# The replica trick for reduced density matrices

## Definitions and the claim

Let $|D_i\rangle$ be a finite orthonormal set of $N$-electron determinants. The Hamiltonian matrix $H$ in this set is real and symmetric, with a real, normalised, nondegenerate ground-state vector $\psi$. Signed walkers on the determinants define a real random vector $c$ that represents $\psi$ up to scale and noise. We set $\hbar=1$ and write $\mathrm E$ for an expectation value and an overbar for a sample average.

For an operator $\hat O$, put $O_{ij}=\langle D_i|\hat O|D_j\rangle$ and $O_\psi=\psi^{\mathsf T}O\psi$. With spin orbitals $p,q,r,s$, the two-body reduced density matrix $\Gamma_{pq,rs}$ is $O_\psi$ for $\hat O=a_p^\dagger a_q^\dagger a_s a_r$. One population, or two populations called replicas, give the estimators

$$O^{\rm single}=\frac{\overline{c^{\mathsf T}Oc}}{\overline{c^{\mathsf T}c}},\qquad O^{\rm rep}=\frac{\overline{c^{(1)\mathsf T}Oc^{(2)}}}{\overline{c^{(1)\mathsf T}c^{(2)}}}.$$

The division comes after the averaging. The claim is that

$$\Gamma^{\rm rep}_{pq,rs}=\frac{\overline{\sum_{ij}c_i^{(1)}c_j^{(2)}\langle D_i|a_p^\dagger a_q^\dagger a_s a_r|D_j\rangle}}{\overline{\sum_i c_i^{(1)}c_i^{(2)}}}\;\longrightarrow\;\Gamma_{pq,rs}\tag{1}$$

as the sample grows. "Unbiased" here means that the expectation values of numerator and denominator stand in the ratio $\Gamma_{pq,rs}$.

> **Predict.** Can the trace $\sum_{pq}\Gamma_{pq,pq}$ distinguish a biased estimator from an unbiased one?

It cannot. The anticommutation rules give $\sum_{pq}a_p^\dagger a_q^\dagger a_qa_p=\hat N(\hat N-1)$, whose matrix is $N(N-1)\delta_{ij}$. The summed numerator is therefore $N(N-1)$ times the denominator. **Both estimators have trace $N(N-1)$** for any sample with a nonzero denominator.

We use the total spin as a test instead. Dirac's identity $\mathbf s_1\cdot\mathbf s_2=P_{12}/2-1/4$, where $P_{12}$ exchanges two spins, gives $\hat S^2=3N/4-N(N-1)/4+\sum_{\rm pairs}P$. With spatial orbitals $u,v$ and spin labels $\sigma,\sigma'$, this becomes

$$\langle\hat S^2\rangle=\frac{N(4-N)}4+\frac12\sum_{uv\sigma\sigma'}\Gamma_{u\sigma'\,v\sigma,\;u\sigma\,v\sigma'}.\tag{2}$$

This relation is linear in $\Gamma$, so inserting either estimated density matrix gives the corresponding estimator with $O=S^2$.

## A model of stretched N₂

Assume two atoms, A and B, each with three singly occupied 2p orbitals, and leave out all other electrons. Then $N=6$, and the sector $M_S=0$ has $\binom63=20$ determinants. Order the creation operators in each determinant by spatial orbital, so that spin exchanges carry no sign. Assume the Hamiltonian

$$\hat H=\frac J2\hat S^2+\kappa\left(\frac{15}2-\hat S_A^2-\hat S_B^2\right),\qquad J,\kappa>0,$$

and let stretching mean lowering $J$. All numbers below belong to this model.

Three spins form one quartet and two doublets. An atom in a doublet costs $\kappa(15/4-3/4)=3\kappa$. Adding the two atomic spins gives all 20 states, with excitation energies $\Delta$:

| Atomic states | Total spin $S$ | States per $S$ | $\Delta$ |
|---|---|---|---|
| two quartets | 0, 1, 2, 3 | 1 | $JS(S+1)/2$ |
| quartet and doublet | 1, 2 | 4 | $JS(S+1)/2+3\kappa$ |
| two doublets | 0, 1 | 4 | $JS(S+1)/2+6\kappa$ |

The ground state is the singlet of two quartets. Its Clebsch–Gordan coefficients are $\pm1/2$, and each atomic state with projection $\pm1/2$ is an equal sum of three configurations. For $M_A=3/2,\,1/2,\,-1/2,\,-3/2$ there are thus 1, 9, 9 and 1 determinants, with coefficients $1/2,\,-1/6,\,1/6$ and $-1/2$.

> **Predict.** The singlet has $S^2\psi=0$. What is the diagonal element of $S^2$ in one of its determinants?

It is 3. In (2) the constant is $-3$, and each of the six parallel-spin pairs contributes 1. The nine antiparallel pairs give nine off-diagonal elements equal to 1 in each row. The singlet's zero is therefore a cancellation between diagonal and off-diagonal terms: in the first row, $3(1/2)+9(-1/6)=0$.

## Route 1: factorising the probability distribution

Suppose that the sampled vectors form a stationary, ergodic sequence with finite second moments and mean $\mathrm E[c]=b\psi$, where $b\ne0$. By Birkhoff's ergodic theorem, time averages converge to expectation values.

**Step 1: one population.** Write $c=b\psi+\delta$, with $\mathrm E[\delta]=0$ and covariance matrix $C_{ij}=\mathrm E[\delta_i\delta_j]$.

> **Predict.** Which of the four terms in $c_ic_j$ survive averaging?

The two terms linear in $\delta$ vanish, leaving

$$\mathrm E[c_ic_j]=b^2\psi_i\psi_j+C_{ij}.$$

Multiply by $O_{ij}$ and sum to obtain the numerator. Setting $O=1$ gives the denominator, so

$$O^{\rm single}\to\frac{b^2O_\psi+\operatorname{Tr}(OC)}{b^2+\operatorname{Tr}C}=O_\psi+\frac{\operatorname{Tr}(OC)-O_\psi\operatorname{Tr}C}{b^2+\operatorname{Tr}C}.\tag{3}$$

The last term is the bias. It depends on the covariance of a single snapshot and contains no sample length, so longer averaging does not remove it.

**Step 2: the diagonal.** For $p\ne q$, the element $\Gamma_{pq,pq}$ belongs to the operator $\hat n_p\hat n_q$. Its matrix is diagonal, with entry 1 where both spin orbitals are occupied and 0 elsewhere. Hence

$$\operatorname{Tr}(OC)=\sum_{i:\;p,q\text{ occupied}}\operatorname{Var}(c_i)\ge0.$$

> **Predict.** Are all normalised diagonal elements therefore too large?

No. The positive bias belongs to the numerator. After division the trace is $N(N-1)$, so the diagonal errors sum to zero, and a rise in one element requires a fall in another.

**Step 3: two populations.** Take two independent replicas with distributions $\mathcal P_1,\mathcal P_2$ and means $b_1\psi,b_2\psi$, where $b_1b_2\ne0$. Assume that the pair is jointly stationary and ergodic.

> **Predict.** What replaces $C_{ij}$, in particular when $i=j$?

Nothing replaces it. The joint distribution is a product, so for all $i$ and $j$

$$\mathrm E[c_i^{(1)}c_j^{(2)}]=\int x_i\,d\mathcal P_1(x)\int y_j\,d\mathcal P_2(y)=b_1b_2\psi_i\psi_j.$$

The numerator of $O^{\rm rep}$ converges to $b_1b_2O_\psi$ and the denominator to $b_1b_2$. The scales cancel, and choosing $\hat O=a_p^\dagger a_q^\dagger a_sa_r$ proves (1).

### Example: rounding to whole walkers

Assume the scale $b=$ 3 for each population. The mean amplitudes of the model singlet are then $\pm3/2$ and $\pm1/2$, corresponding to 12 walkers on average. In each snapshot, round every amplitude independently up or down to the adjacent integer with equal probability. Then $\delta_i=\pm1/2$ and $C_{ij}=\delta_{ij}/4$, with $\delta_{ij}$ the Kronecker symbol.

> **Predict.** What value of $\langle\hat S^2\rangle$ does one population report?

Here $\operatorname{Tr}C=5$ and $\operatorname{Tr}(S^2C)=3\times5$. Equation (3) gives $15/(9+5)$, or 1.07, although the mean vector is a pure singlet. Noise has increased the diagonal terms and left the off-diagonal terms unchanged, which spoils their cancellation. Two replicas give the limit $0/9=0$.

The same example shows a diagonal element falling. Two chosen orbitals on A both have spin up in four determinants, with total weight $1/4+3/36=1/3$. One population gives $(9/3+4/4)/14=2/7$, which is smaller.

The replica estimate still fluctuates. Since $S^2\psi=0$, its numerator in one snapshot is $\delta^{(1)\mathsf T}S^2\delta^{(2)}$, with mean zero and variance

$$\frac1{16}\sum_{ij}\left[(S^2)_{ij}\right]^2=\frac{20\,(9+9)}{16}=\frac{45}2.$$

Over $L$ independent snapshots the variance is $45/(2L)$. For $L=$ 10000, the averaged numerator divided by $b^2$ has standard deviation 0.00527. This error decreases with $L$, while the bias in (3) stays fixed.

## Route 2: solving the projector dynamics

This route starts from an equation of motion and assumes neither a stationary distribution nor a correct mean. Let $\phi_k$ be the real orthonormal eigenvectors of $H$, with $\phi_0=\psi$, ground-state energy $E_0$ and excitation energies $\Delta_k$. Replica $\alpha=1,2$ evolves in imaginary-time steps $\tau$ according to

$$c^{(\alpha)}_{n+1}=Uc^{(\alpha)}_n+\eta^{(\alpha)}_n,\qquad U=1-\tau(H-E_0).$$

The matrix $U$ describes the mean effect of walker spawning and death, and $\eta$ is the random remainder. Make four assumptions:

1. The step satisfies $0<\tau\Delta_k<2$ for $k\ge1$. The eigenvalues $\lambda_k=1-\tau\Delta_k$ of $U$ then obey $\lambda_0=1$ and $|\lambda_k|<1$ for $k\ge1$.
2. Each $\eta_n^{(\alpha)}$ has zero mean, given the past of both replicas.
3. The matrices $W^{\alpha\beta}=\mathrm E[\eta_n^{(\alpha)}\eta_n^{(\beta)\mathsf T}]$ are finite and independent of $n$.
4. The fixed starting vectors satisfy $\psi^{\mathsf T}c_0^{(\alpha)}=1$, and $\psi^{\mathsf T}\eta_n^{(\alpha)}=0$. This idealised population control holds the ground-state amplitude at 1.

**Step 1: propagate the product.** Define $M_n^{\alpha\beta}=\mathrm E[c_n^{(\alpha)}c_n^{(\beta)\mathsf T}]$.

> **Predict.** Does $M$ obey the noiseless projection $M\to UMU$?

Multiply the two update equations. The mixed terms contain one new noise vector and one vector fixed by the past, so assumption 2 removes them. The product of the two noise vectors remains as a source:

$$M_{n+1}^{\alpha\beta}=UM_n^{\alpha\beta}U+W^{\alpha\beta}.\tag{4}$$

**Step 2: solve the recursion.** Drop the replica labels and take components $M_{kl}=\phi_k^{\mathsf T}M\phi_l$. Equation (4) separates into scalar recursions,

$$M_{kl,n+1}=\lambda_k\lambda_lM_{kl,n}+W_{kl}.$$

Assumption 4 gives $W_{0l}=W_{k0}=0$ and $M_{00,n}=1$. For every other pair of indices, summing the geometric series gives

$$M_{kl,n}=(\lambda_k\lambda_l)^nM_{kl,0}+W_{kl}\,\frac{1-(\lambda_k\lambda_l)^n}{1-\lambda_k\lambda_l}.$$

> **Predict.** Which survives at large $n$: the starting error or the source?

The source survives. Since $|\lambda_k\lambda_l|<1$, the powers decay and

$$M_\infty^{\alpha\beta}=\psi\psi^{\mathsf T}+\sum_{k,l\ge1}\frac{W^{\alpha\beta}_{kl}}{1-\lambda_k\lambda_l}\,\phi_k\phi_l^{\mathsf T}.\tag{5}$$

**Step 3: form the estimators.** Average over independent repetitions of the run at step $n$, and then let $n$ grow. By the law of large numbers, each estimator tends to $\sum_{ij}O_{ij}(M_\infty)_{ij}/\operatorname{Tr}M_\infty$, with $i,j$ again labelling determinants.

For one population the source $W^{11}$ is a covariance matrix. The extra term in (5) equals $\sum_{m\ge0}U^mW^{11}U^m$, which is positive semidefinite and is nonzero whenever $W^{11}\ne0$. Because $\mathrm E[c_n]=U^nc_0\to\psi$, this term is the limiting covariance of $c$. Its diagonal entries are $\operatorname{Var}(c_i)$, and we recover (3) with $b=1$.

For replicas with uncorrelated noise, $W^{12}=0$. Equation (4) has no source, so $M_\infty^{12}=\psi\psi^{\mathsf T}$, whose trace is 1. The estimator tends to $O_\psi$, which proves (1) again.

### Example: stretching the bond

Assume equal noise in all excited directions, $W^{11}=w(1-\psi\psi^{\mathsf T})$. By (5), excited state $k$ acquires the spurious weight

$$V_k=\frac{w}{1-\lambda_k^2}=\frac{w}{\tau\Delta_k(2-\tau\Delta_k)}.$$

Choose the $\phi_k$ to have definite spin $S_k$, as in the table of levels. Then

$$\langle\hat S^2\rangle^{\rm single}\to\frac{\sum_{k\ge1}S_k(S_k+1)V_k}{1+\sum_{k\ge1}V_k}.\tag{6}$$

> **Predict.** What happens to this value as $J\to0$ at fixed noise?

The three excited states built from two quartets have $V_k\sim w/[\tau JS_k(S_k+1)]$, while the other weights stay finite. In units of $w/(\tau J)$, the numerator of (6) tends to 3 and the denominator to $1/2+1/6+1/12=3/4$. The single-population value therefore tends to **4**, although the ground state is a singlet for every $J>0$.

The single-population value climbs from nearly zero towards 4 as the bond is stretched, while the replica limit stays at the exact value 0. The plot shows (6) against $J$ for three noise strengths $w$, with the assumed values $\kappa=$ 1 eV and $\tau=$ 0.1 eV⁻¹ held fixed. Weaker noise only moves the rise, which occurs near $J\sim w/\tau$, to smaller $J$.

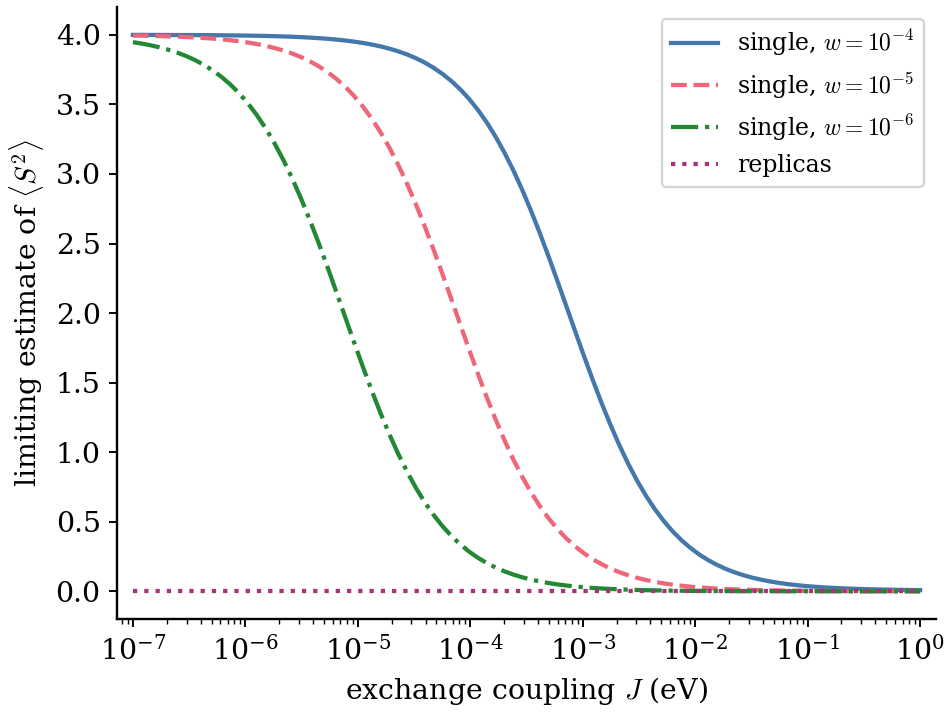

With the assumed parameters $\kappa=$ 1 eV, $\tau=$ 0.1 eV⁻¹ and $w=$ 0.0001, and three assumed values of $J$, the limits are:

| $J$ (eV) | $V_k$ of lowest triplet | $\langle\hat S^2\rangle$, one population | $\langle\hat S^2\rangle$, replicas |
|---|---|---|---|
| 0.1 | 0.00503 | 0.0370 | 0 |
| 0.01 | 0.0500 | 0.286 | 0 |
| 0.001 | 0.500 | 1.72 | 0 |

## What each route assumes

| Premise | Route 1 | Route 2 |
|---|---|---|
| Dynamics | unspecified | linear, stable step with shift $E_0$ |
| Mean proportional to $\psi$ | assumed | derived |
| Relation between replicas | independent | noise with zero conditional mean and $W^{12}=0$ |
| Normalisation | nonzero mean scales | fixed amplitude along $\psi$ |
| Fluctuations | finite second moments | finite, constant $W^{\alpha\beta}$ |
| Average | over time, jointly stationary and ergodic | over independent runs at a late step |

> **Predict.** Does either set of premises contain the other?

Neither does. The rounding example satisfies Route 1 but violates assumption 4, because its amplitude along $\psi$ has variance $\psi^{\mathsf T}C\psi=1/4$. Conversely, in the stretching example let $\eta_n^{(2)}=\pm\eta_n^{(1)}$, with a fresh, fair random sign at each step. The replicas are dependent, yet $W^{12}=0$ and Route 2 applies.

> **Predict.** What do the derivations give if the replicas have correlated noise, or share a wrong mean?

If $W^{12}=\rho W^{11}$, equation (5) gives $M_\infty^{12}=\psi\psi^{\mathsf T}+\rho C$, so (3) returns with $b=1$ and $C$ replaced by $\rho C$. If independent replicas share a nonzero mean $\mu$ that is not proportional to $\psi$, the factorisation in Route 1 gives $O^{\rm rep}\to\mu^{\mathsf T}O\mu/\mu^{\mathsf T}\mu$. The replicas then remove the covariance term and return the density matrix of $\mu$, with any error in that mean vector retained.